# Hermite expansion of a Cartesian overlap distribution: a wrong recurrence and its repair

The product of two Cartesian Gaussians is a finite sum of Hermite Gaussians on one centre, with coefficients that follow from a recurrence. **The attempt in Section 2 is wrong.** Its false results are labelled W, and quantities computed from the false recurrence carry a tilde.

## 1. Premises

**Product rule.** Take real centres $A,B$ on the $x$ axis, exponents $a,b>0$ and integers $i,j\ge 0$. Write $x_A=x-A$ and $X_{AB}=A-B$, and likewise for other points. The unnormalised Cartesian Gaussians are

$$G_i^A=x_A^i\,e^{-ax_A^2},\qquad G_j^B=x_B^j\,e^{-bx_B^2}.$$

Define

$$p=a+b,\qquad P=\frac{aA+bB}{p},\qquad K=\exp\left(-\frac{ab}{p}X_{AB}^2\right).$$

Completing the square in the exponent gives the overlap distribution

$$\Omega_{ij}=G_i^AG_j^B=K\,x_A^i\,x_B^j\,e^{-px_P^2}.\tag{1}$$

**Hermite Gaussians.** With derivatives taken at fixed $x$ and $p$,

$$\Lambda_t=\left(\frac{\partial}{\partial P}\right)^t e^{-px_P^2},\qquad \Lambda_1=2p\,x_P\Lambda_0,\qquad \Lambda_2=(4p^2x_P^2-2p)\Lambda_0.\tag{2}$$

Each $\Lambda_t$ is $\Lambda_0$ times a polynomial of degree $t$ with leading coefficient $(2p)^t$. These polynomials are linearly independent, and those with $t\le i+j$ span the polynomials of degree up to $i+j$. Hence there is a unique expansion

$$\Omega_{ij}=\sum_{t=0}^{i+j}E_t^{ij}\Lambda_t,\tag{3}$$

with $E_0^{00}=K$. Set $E_t^{ij}=0$ for $t<0$ and for $t>i+j$.

**Multiplication by $x_P$.** Differentiate $\Lambda_1=2p\,x_P\Lambda_0$ a further $t$ times. Leibniz's rule and $\partial x_P/\partial P=-1$ give $\Lambda_{t+1}=2p\,(x_P\Lambda_t-t\Lambda_{t-1})$, so

$$x_P\Lambda_t=\frac{1}{2p}\Lambda_{t+1}+t\,\Lambda_{t-1}.\tag{4}$$

The last term is absent for $t=0$.

**Integration.** Gaussian decay allows the derivatives to be taken outside the integral over the real line. Since $\int\Lambda_0\,dx=\sqrt{\pi/p}$ does not depend on $P$, only $t=0$ survives:

$$\int\Lambda_t\,dx=\delta_{t0}\sqrt{\frac{\pi}{p}},\qquad \int\Omega_{ij}\,dx=E_0^{ij}\sqrt{\frac{\pi}{p}}.\tag{5}$$

**Model of the p–p σ pair in N₂.** Put the nuclei at $A=-R/2$ and $B=R/2$. Each carries one primitive p function with its positive lobe towards $+x$:

$$\phi_A=\mathcal N x_A\,e^{-a(x_A^2+y^2+z^2)},\qquad \mathcal N^2=4a\left(\frac{2a}{\pi}\right)^{3/2},$$

and likewise $\phi_B$, with $b=a$. The normalisation follows by direct integration of $\phi_A^2$. Take an assumed separation $R$ = 1.1 Å and an assumed exponent $a$ = 2 Å⁻². All numerical results belong to this model.

Here $p=2a$, $P=0$, $X_{PA}=R/2$, $X_{PB}=-R/2$ and $K=e^{-aR^2/2}$. The $y$ and $z$ integrals each give $\sqrt{\pi/p}$, so the overlap is

$$S=\langle\phi_A|\phi_B\rangle=\mathcal N^2\left(\frac{\pi}{p}\right)^{3/2}E_0^{11}=4a\,E_0^{11}.\tag{6}$$

## 2. The wrong attempt

Raising $i$ by one multiplies $\Omega_{ij}$ by $x_A=x_P+X_{PA}$. By (3) and (4),

$$\Omega_{i+1,j}=\sum_t E_t^{ij}\left(\frac{1}{2p}\Lambda_{t+1}+X_{PA}\Lambda_t+t\,\Lambda_{t-1}\right).\tag{7}$$

Read off the coefficient of $\Lambda_t$ (**wrong**):

$$\tilde E_t^{i+1,j}=\frac{1}{2p}\tilde E_{t-1}^{ij}+X_{PA}\tilde E_t^{ij}+t\,\tilde E_{t+1}^{ij}.\tag{W1}$$

To raise $j$, replace $X_{PA}$ by $X_{PB}$. Start from $\tilde E_0^{00}=K$ and raise $i$:

$$\tilde E_0^{10}=X_{PA}K,\qquad \tilde E_1^{10}=\frac{K}{2p}.$$

Then raise $j$:

$$\begin{aligned}
\tilde E_0^{11}&=X_{PB}\tilde E_0^{10}+0\cdot\tilde E_1^{10}=X_{PA}X_{PB}K,\\
\tilde E_1^{11}&=\frac{1}{2p}\tilde E_0^{10}+X_{PB}\tilde E_1^{10}=\frac{X_{PA}+X_{PB}}{2p}K,\\
\tilde E_2^{11}&=\frac{1}{2p}\tilde E_1^{10}=\frac{K}{4p^2}.
\end{aligned}\tag{W2}$$

Insert the first line in (6):

$$\tilde S=-aR^2\,e^{-aR^2/2}.\tag{W3}$$

The **wrong answer** for the model is $\tilde S$ = -0.722.

## 3. The symptom

Let $R\to0$. Then $\phi_A$ and $\phi_B$ become the same normalised function, and their overlap must tend to 1. Equation (W3) tends to 0: **a nonzero function has been given zero norm.**

The failure also shows before integration. Summing (W2) with the functions (2) gives

$$\tilde\Omega_{11}=K\left(x_Ax_B-\frac{1}{2p}\right)e^{-px_P^2}.\tag{W4}$$

The product (1) vanishes at both nuclei for $i=j=1$, because each p function has a node at its own centre. Expression (W4) is negative at both. For coincident centres and equal exponents it is supposed to be a square, which cannot be negative.

## 4. The faulty line

Equation (7) is correct; the fault enters at (W1). Isolate the last sum of (7) and put $s=t-1$:

$$\sum_{t\ge1}t\,E_t^{ij}\Lambda_{t-1}=\sum_{s\ge0}(s+1)\,E_{s+1}^{ij}\Lambda_s.\tag{8}$$

The shift acts on the numerical factor as well as on the subscripts. In (W1) the subscripts were shifted and the factor was left as $t$.

At $t=0$ this replaces a factor 1 by 0 and cuts off the contribution of $E_1^{ij}$ to $E_0^{i+1,j}$. Iterating (W1) and its partner for $j$ therefore gives

$$\tilde E_0^{ij}=X_{PA}^{\,i}X_{PB}^{\,j}K,$$

which vanishes for coincident centres whenever $i+j>0$.

The first raising step is unharmed, since the faulty factor multiplies $E_1^{00}=0$. Tests on s–s and s–p pairs thus cannot detect the slip. A test needs $i+j\ge2$.

## 5. The mended derivation

In (7), put $s=t+1$ in the first sum and $s=t$ in the second, and use (8) for the third:

$$\Omega_{i+1,j}=\sum_{s=0}^{i+j+1}\left[\frac{1}{2p}E_{s-1}^{ij}+X_{PA}E_s^{ij}+(s+1)E_{s+1}^{ij}\right]\Lambda_s.$$

The expansion (3) is unique, so the bracket equals $E_s^{i+1,j}$. Rename $s$ as $t$:

$$\boxed{E_t^{i+1,j}=\frac{1}{2p}E_{t-1}^{ij}+X_{PA}E_t^{ij}+(t+1)E_{t+1}^{ij}}\tag{9}$$

Multiplication by $x_B=x_P+X_{PB}$ gives in the same way

$$E_t^{i,j+1}=\frac{1}{2p}E_{t-1}^{ij}+X_{PB}E_t^{ij}+(t+1)E_{t+1}^{ij}.\tag{10}$$

With $E_0^{00}=K$, these relations fix all coefficients for real centres, positive exponents and integers $i,j\ge0$.

The first step again gives $E_0^{10}=X_{PA}K$ and $E_1^{10}=K/(2p)$. The second now has $E_0^{11}=X_{PB}E_0^{10}+E_1^{10}$, so

$$E_0^{11}=\left(X_{PA}X_{PB}+\frac{1}{2p}\right)K,\qquad E_1^{11}=\frac{X_{PA}+X_{PB}}{2p}K,\qquad E_2^{11}=\frac{K}{4p^2}.\tag{11}$$

**Check without the recurrence.** Expand

$$x_Ax_B=x_P^2+(X_{PA}+X_{PB})\,x_P+X_{PA}X_{PB}.$$

From (2), $x_P\Lambda_0=\Lambda_1/(2p)$ and $x_P^2\Lambda_0=\Lambda_2/(4p^2)+\Lambda_0/(2p)$. Substitution in (1) reproduces (11). By (5), the restored term $1/(2p)$ is the mean of $x_P^2$ with weight $\Lambda_0$: the slip had dropped the variance of the product Gaussian.

For the σ pair, (6) and (11) give

$$\boxed{S=(1-aR^2)\,e^{-aR^2/2}}\tag{12}$$

This tends to 1 as $R\to0$, as required, and changes sign at $aR^2=1$.

## 6. Size of the error in the N₂ model

Of the three coefficients in (W2), the one with $t=0$ is wrong, and it is the one that survives integration. Subtracting (12) from (W3),

$$\tilde S-S=-e^{-aR^2/2},\qquad \frac{\tilde S-S}{S}=\frac{1}{aR^2-1}\quad(aR^2\ne1).\tag{13}$$

The model has $aR^2$ = 2.42. The correct overlap is $S$ = -0.423, against the wrong $\tilde S$ = -0.722. The slip overstates the magnitude by 70.4 %.

The table adds a smaller and a larger assumed exponent at the same separation.

| $a$ (Å⁻²) | $aR^2$ | $S$ (correct) | $\tilde S$ (wrong) | $\tilde S-S$ | $(\tilde S-S)/S$ (%) |
|---|---|---|---|---|---|
| 0.5 | 0.605 | 0.292 | -0.447 | -0.739 | −253 |
| 2 | 2.42 | -0.423 | -0.722 | -0.298 | 70.4 |
| 8 | 9.68 | -0.069 | -0.077 | -0.008 | 11.5 |

For $0<aR^2<1$, as in the first row, the wrong overlap has the wrong sign. For $aR^2>1$ its sign is right, and both errors in (13) fall in magnitude as $a$ grows.

The plot below shows the correct overlap (12) and the wrong overlap (W3) against the separation $R$ at fixed $a$ = 2 Å⁻², with the model's $R$ = 1.1 Å marked. The correct curve starts from 1 and changes sign at $aR^2=1$, that is at $R$ = 0.707 Å, whereas the wrong curve starts from 0 and is never positive. The gap between them, $e^{-aR^2/2}$, is largest for coincident centres and closes as the nuclei move apart.

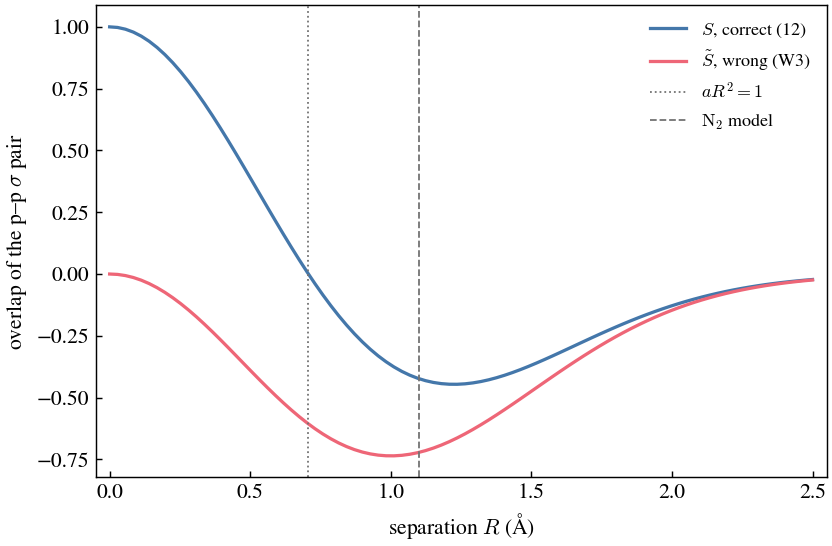

The error passes into the molecular orbitals. Inversion through the bond midpoint sends $\phi_A$ to $-\phi_B$, so the normalised even and odd combinations are

$$\sigma_g=\frac{\phi_A-\phi_B}{\sqrt{2(1-S)}},\qquad \sigma_u=\frac{\phi_A+\phi_B}{\sqrt{2(1+S)}}.$$

With $\tilde S$ in the denominators, their squared norms become $(1-S)/(1-\tilde S)$ and $(1+S)/(1+\tilde S)$. For $a$ = 2 Å⁻², the density of one electron then integrates to 0.827 in $\sigma_g$ and to 2.07 in $\sigma_u$, instead of 1 in each.